# Wegner duality of the Ising gauge theory

## 1. Model and premises

Let $M$ be a finite complex of cells that fills a contractible region of $d$-dimensional space. Its cells of dimension 0, 1 and 2 are called vertices, links and plaquettes. Plaquettes are polygons, and neighbouring cells meet along whole common faces. The number of $k$-cells is $N_k$.

Each link $l$ carries a variable $U_l=\pm1$. The flux through a plaquette $p$ is the product over the links of its perimeter,

$$U_p=\prod_{l\in\partial p}U_l .$$

With dimensionless couplings $\beta_p>0$, which contain the factor $1/k_BT$, the partition function is

$$Z_G=\sum_{\{U\}}\exp\Big(\sum_p\beta_pU_p\Big). \tag{1}$$

Reversing all links that end at one vertex leaves every $U_p$ unchanged, because a plaquette that contains the vertex has two of these links on its perimeter. This is the local $Z_2$ symmetry of the model.

The derivation uses sets of cells, with the following conventions.

- The boundary $\partial A$ of a set $A$ of $k$-cells consists of the $(k-1)$-cells that lie in an odd number of members of $A$.
- The sum $A+B$ contains the cells that belong to exactly one of the two sets. Counting modulo 2 gives $\partial(A+B)=\partial A+\partial B$ and $\partial\partial A=\emptyset$.
- A set is closed if its boundary is empty.

Since $M$ is contractible, its homology with coefficients modulo 2 vanishes in every positive dimension. In the language of sets this means:

**(T)** For $1\le k<d$, each closed set of $k$-cells is the boundary of a set of $(k+1)$-cells. For $k=d$, the only closed set is the empty one.

For the infinite lattice, $M$ grows so that the ratio of surface cells to all cells tends to zero. The free energies below are limits of $\ln Z$ per cell. They exist for translation-invariant, bounded couplings of finite range. Their signs follow the convention $f=+\lim(\ln Z)/N$.

## 2. Expansion in closed surfaces

Because $U_p=\pm1$, each Boltzmann factor is linear in the flux:

$$e^{\beta_pU_p}=\cosh\beta_p\,(1+t_pU_p),\qquad t_p=\tanh\beta_p .$$

Multiplying out the product over plaquettes means choosing, for each plaquette, either 1 or $t_pU_p$. Let $S$ be the set of plaquettes for which the second term is chosen. Then

$$Z_G=\Big(\prod_p\cosh\beta_p\Big)\sum_S\Big(\prod_{p\in S}t_p\Big)\sum_{\{U\}}\prod_{p\in S}U_p .$$

In the last product, $U_l$ occurs once for each member of $S$ that contains $l$. If this number is odd for some link, the sum over that $U_l$ gives zero. If it is even for every link, each link sum gives 2. The surviving sets are the closed ones, so

$$Z_G=2^{N_1}\Big(\prod_p\cosh\beta_p\Big)\sum_{S:\,\partial S=\emptyset}\ \prod_{p\in S}t_p . \tag{2}$$

This identity holds in every dimension. The dimension enters through the description of the closed sets $S$.

## 3. Two dimensions: no transition

For $d=2$, statement (T) with $k=d$ leaves $S=\emptyset$ alone. With a uniform coupling $\beta$, equation (2) becomes

$$Z_G=2^{N_1}(\cosh\beta)^{N_2}.$$

On the square lattice there are two links per plaquette in the limit, hence

$$f_G=\lim\frac{\ln Z_G}{N_2}=2\ln2+\ln\cosh\beta .$$

This function is analytic for all real $\beta$. The two-dimensional gauge theory has no thermodynamic transition at any finite coupling.

## 4. Three dimensions: the dual Ising model

For $d=3$, (T) with $k=2$ says that each closed surface $S$ is the boundary of a set $B$ of 3-cells. The set is unique: if $\partial B=\partial B'$, then $B+B'$ is a closed set of 3-cells, which is empty by (T), so $B=B'$. The sum over closed surfaces is therefore a sum over all sets $B$ of 3-cells.

Place an Ising spin $\sigma_c$ in each 3-cell $c$, with $\sigma_c=-1$ if $c\in B$ and $\sigma_c=+1$ otherwise. For each plaquette define

$$\sigma_p=\prod_{c\ni p}\sigma_c .$$

An interior plaquette separates two cells, and $\sigma_p$ is the product of their spins. A plaquette on the surface of $M$ belongs to one cell, and $\sigma_p$ is that cell's spin, as if the spin outside were fixed at $+1$. In both cases $p\in\partial B$ if and only if $\sigma_p=-1$.

Consider the Ising partition function with this boundary condition:

$$Z_I=\sum_{\{\sigma\}}\exp\Big(\sum_pK_p\sigma_p\Big)=\Big(\prod_pe^{K_p}\Big)\sum_B\ \prod_{p\in\partial B}e^{-2K_p}. \tag{3}$$

The second form follows because each plaquette with $\sigma_p=-1$ replaces $e^{K_p}$ by $e^{-K_p}$. The sums in (2) and (3) agree term by term if

$$e^{-2K_p}=\tanh\beta_p . \tag{4}$$

Solving for the hyperbolic tangent of $K_p$ gives the equivalent form

$$\tanh K_p=\frac{1-e^{-2K_p}}{1+e^{-2K_p}}=\frac{\cosh\beta_p-\sinh\beta_p}{\cosh\beta_p+\sinh\beta_p}=e^{-2\beta_p}. \tag{5}$$

A symmetric form follows from

$$\sinh2K_p=\frac12\left(\frac1{\tanh\beta_p}-\tanh\beta_p\right)=\frac{\cosh^2\beta_p-\sinh^2\beta_p}{2\sinh\beta_p\cosh\beta_p}=\frac1{\sinh2\beta_p},$$

that is, $\sinh2\beta_p\,\sinh2K_p=1$.

The prefactors combine through

$$\cosh\beta_p\,e^{-K_p}=\cosh\beta_p\sqrt{\tanh\beta_p}=\sqrt{\tfrac12\sinh2\beta_p}.$$

Inserting (3) and (4) into (2) yields the finite-volume duality

$$Z_G(\{\beta_p\})=2^{N_1}\prod_p\Big(\tfrac12\sinh2\beta_p\Big)^{1/2}\,Z_I(\{K_p\}). \tag{6}$$

### Simple cubic lattice

Let $M$ be a cubic block and let all couplings be equal. In the limit there are three links and three plaquettes per 3-cell. The spins again form a simple cubic lattice, with one nearest-neighbour bond through each plaquette. Replacing the fixed boundary by a free one changes $\ln Z_I$ by at most $K$ per surface plaquette, which does not affect the limit. Equation (6) then gives

$$f_G(\beta)=\tfrac32\ln(2\sinh2\beta)+f_I(K),\qquad e^{-2\beta}=\tanh K . \tag{7}$$

For $\beta>0$ the first term is analytic. The map $K(\beta)=-\frac12\ln\tanh\beta$ is analytic too, with derivative

$$\frac{dK}{d\beta}=-\frac1{2\sinh\beta\cosh\beta}=-\frac1{\sinh2\beta}\neq0 .$$

Its inverse is therefore analytic as well, and $f_G$ is singular at $\beta$ if and only if $f_I$ is singular at $K(\beta)$. Take as a premise that the Ising model has one singular point $K_c$ on the axis $K>0$. The gauge theory then has one transition for $\beta>0$, at

$$\beta_c=-\tfrac12\ln\tanh K_c . \tag{8}$$

With the given simple cubic value $K_c$ = 0.22165, this is $\beta_c$ = 0.7614. Since $dK/d\beta<0$, gauge couplings below $\beta_c$ correspond to Ising couplings above $K_c$, and conversely.

## 5. Wilson loops in three dimensions

The duality also maps gauge-invariant expectation values. Let $C$ be a closed set of links and let $W(C)=\prod_{l\in C}U_l$. By (T) with $k=1$ there is a set $S_0$ of plaquettes with $\partial S_0=C$.

Insert $W(C)$ into the expansion of Section 2. A link sum now survives if $l$ occurs an even number of times in the product of $W(C)$ and the chosen fluxes. This requires $\partial S=C$. Then $S+S_0$ is closed, so $S=S_0+\partial B$ for one set $B$ of 3-cells. The prefactors cancel in the expectation value:

$$\langle W(C)\rangle=\frac{\sum_B\prod_{p\in S_0+\partial B}e^{-2K_p}}{\sum_B\prod_{p\in\partial B}e^{-2K_p}} .$$

Let $\eta_p=-1$ on $S_0$ and $\eta_p=+1$ elsewhere. A plaquette lies in $S_0+\partial B$ if and only if $\eta_p\sigma_p=-1$. The numerator therefore belongs to an Ising model whose bonds through $S_0$ have reversed sign. Written as an average in the original Ising model,

$$\langle W(C)\rangle=\Big\langle\exp\Big(-2\sum_{p\in S_0}K_p\sigma_p\Big)\Big\rangle_I . \tag{9}$$

For a single plaquette, $S_0=\{p\}$. Since $\sigma_p=\pm1$,

$$\langle U_p\rangle=\cosh2K_p-\langle\sigma_p\rangle_I\sinh2K_p . \tag{10}$$

The mean flux is thus fixed by the nearest-neighbour correlation of the dual spins.

## 6. Four dimensions: self-duality

Let $M$ be a hypercubic block in $d=4$ with uniform coupling $\beta$. By (T) with $k=2$, each closed surface is the boundary of a set $A$ of 3-cells. This set is not unique. If $\partial A=\partial A'$, then $A+A'$ is closed, hence the boundary of a set of 4-cells. Different sets of 4-cells have different boundaries, by (T) with $k=4$. Each closed surface therefore arises from $2^{N_4}$ sets $A$.

Assign $V_c=-1$ to the 3-cells in $A$ and $V_c=+1$ to the others, and let $V_p=\prod_{c\ni p}V_c$. Then $p\in\partial A$ if and only if $V_p=-1$. Define

$$Z_*(\beta^*)=\sum_{\{V\}}\exp\Big(\beta^*\sum_pV_p\Big),\qquad e^{-2\beta^*}=\tanh\beta .$$

The steps from (3) to (6), with the multiplicity $2^{N_4}$ divided out, give

$$Z_G(\beta)=2^{N_1-N_4}\Big(\tfrac12\sinh2\beta\Big)^{N_2/2}Z_*(\beta^*). \tag{11}$$

On the dual hypercubic lattice, whose vertices are the centres of the 4-cells, an interior 3-cell is crossed by one dual link. An interior plaquette lies in four 3-cells, and the four corresponding dual links form the perimeter of one dual plaquette. So $Z_*$ is again a $Z_2$ gauge theory, up to surface terms. Dropping the terms of the surface plaquettes changes $\ln Z_*$ by at most $\beta^*$ each. The variables on surface 3-cells are then free and contribute $\ln2$ each. Neither change affects the limit per cell.

In the limit there are four links and six plaquettes per 4-cell. The powers of 2 in (11) cancel, since $4-1-3=0$, and

$$f_G(\beta)=3\ln\sinh2\beta+f_G(\beta^*),\qquad \sinh2\beta\,\sinh2\beta^*=1 . \tag{12}$$

A singularity at $\beta$ implies one at $\beta^*$. Take as a premise that there is one singular point on the axis $\beta>0$. It must then satisfy $\beta=\beta^*$, so $\sinh2\beta=1$ and

$$\beta_{\rm sd}=\tfrac12\ln(1+\sqrt2), \tag{13}$$

which equals 0.4407. Self-duality locates the transition under this premise; it does not establish the number of transitions.

## 7. The gauge model dual to the bcc Ising model

The Ising model is now placed on the body-centred cubic lattice, with coupling $K$ between nearest neighbours and no other coupling. The gauge model that belongs to it follows from (6) once a cell has been assigned to each site.

**Cells.** Let the 3-cell of a site consist of the points closer to it than to any other site. This cell is a truncated octahedron. Its eight hexagons face the eight nearest neighbours, and its six squares face the six next-nearest neighbours. The blocks $M$ are contractible unions of such cells.

**Edges.** Two adjacent hexagons meet at the interior angle $\arccos(-1/3)$, and a hexagon meets a square at $\arccos(-1/\sqrt3)$. Both angles lie between $\pi/2$ and $\pi$. The angles around an interior link add up to $2\pi$, so three cells meet there, and each pair of them shares a face.

The three sites are thus pairwise nearest or next-nearest neighbours. Nearest neighbours lie on different simple cubic sublattices, and next-nearest neighbours lie on the same one. Three sites on one sublattice cannot be pairwise next-nearest neighbours, because a simple cubic lattice has no triangle of nearest-neighbour bonds. Hence two sites lie on one sublattice and the third on the other. Each interior link belongs to one square and two hexagons.

**Counting.** A cell has $(8\cdot6+6\cdot4)/2$ edges, each shared by three cells, which leaves 12 links per cell. Each face is shared by two cells, which leaves four hexagons and three squares per cell.

**Couplings.** The hexagons carry the coupling $\beta$ with $e^{-2\beta}=\tanh K$. Across a square the Ising coupling is zero, and (4) then requires $t_p=1$. This value is supplied by a constraint: the Boltzmann factor of a square is replaced by

$$\delta_{U_p,1}=\tfrac12(1+U_p).$$

In the surface expansion such a square contributes the prefactor $\frac12$ in place of $\cosh\beta_p$, and the weight $t_p=1$. The gauge model dual to the bcc Ising model therefore has a link variable on each edge of the truncated octahedra, the coupling $\beta$ on hexagons, and flux $+1$ imposed on squares:

$$Z_G=\sum_{\{U\}}\ \prod_{\rm squares}\delta_{U_p,1}\ \prod_{\rm hexagons}e^{\beta U_p}.$$

With $N_s$ squares and $N_h$ hexagons, the argument that led to (6) gives

$$Z_G=2^{N_1-N_s}\Big(\tfrac12\sinh2\beta\Big)^{N_h/2}Z_I(K). \tag{14}$$

Per site, with $N_1:N_s:N_h:N_3\to12:3:4:1$,

$$f_G(\beta)=7\ln2+2\ln\sinh2\beta+f_I(K). \tag{15}$$

The prefactor is analytic for $\beta>0$, and the coupling map is the one used in Section 4. Equation (8) therefore holds with the critical coupling of the bcc Ising model, again under the premise of one singular point on the axis $K>0$.

## 8. Numerical illustration

The critical coupling of the nearest-neighbour bcc Ising model is given as $K_c$ = 0.15737. The steps are:

1. The hyperbolic tangent is $\tanh K_c$ = 0.15608.
2. Equation (8) gives the critical hexagon coupling $\beta_c$ = 0.9287.
3. By (4), the weight of a hexagon in the surface expansion at this point is $\tanh\beta_c=e^{-2K_c}$ = 0.7300.

To first order, a change $\delta K_c$ shifts the result by $\delta\beta_c=-\delta K_c/\sinh2K_c$. Half a unit in the last given digit of $K_c$ thus corresponds to a shift of magnitude 1.6 × 10⁻⁵.

The critical coupling is larger than that of the simple cubic gauge theory in Section 4, because the bcc value of $K_c$ is smaller and the duality map is decreasing. For $\beta$ below 0.9287 the dual bcc Ising model has $K>K_c$; for $\beta$ above it, $K<K_c$.

How does the critical gauge coupling depend on the critical coupling of the dual Ising model? The plot shows the duality map $\beta=-\frac12\ln\tanh K$, with the critical points for the bcc and simple cubic Ising lattices marked on it. The curve falls throughout, so the bcc point, which has the smaller Ising coupling, lies at the larger gauge coupling.

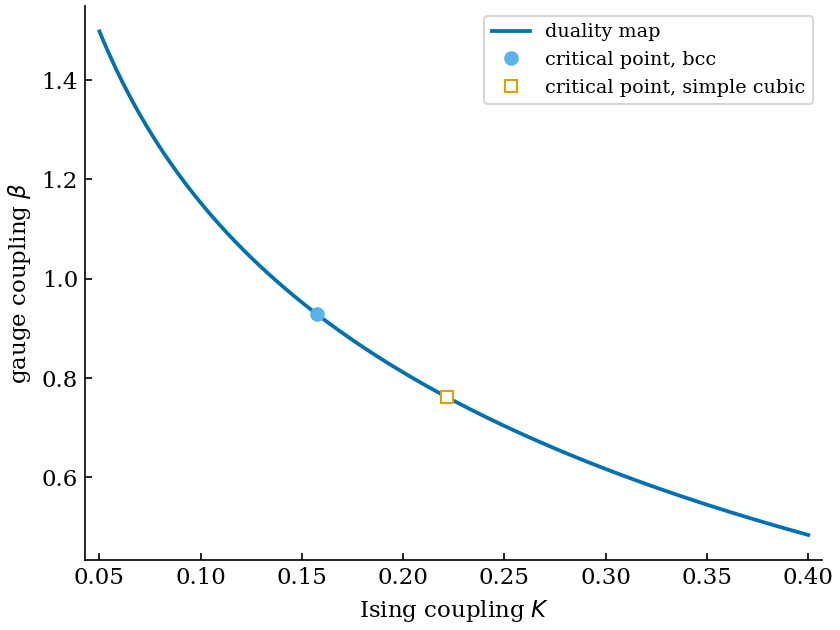

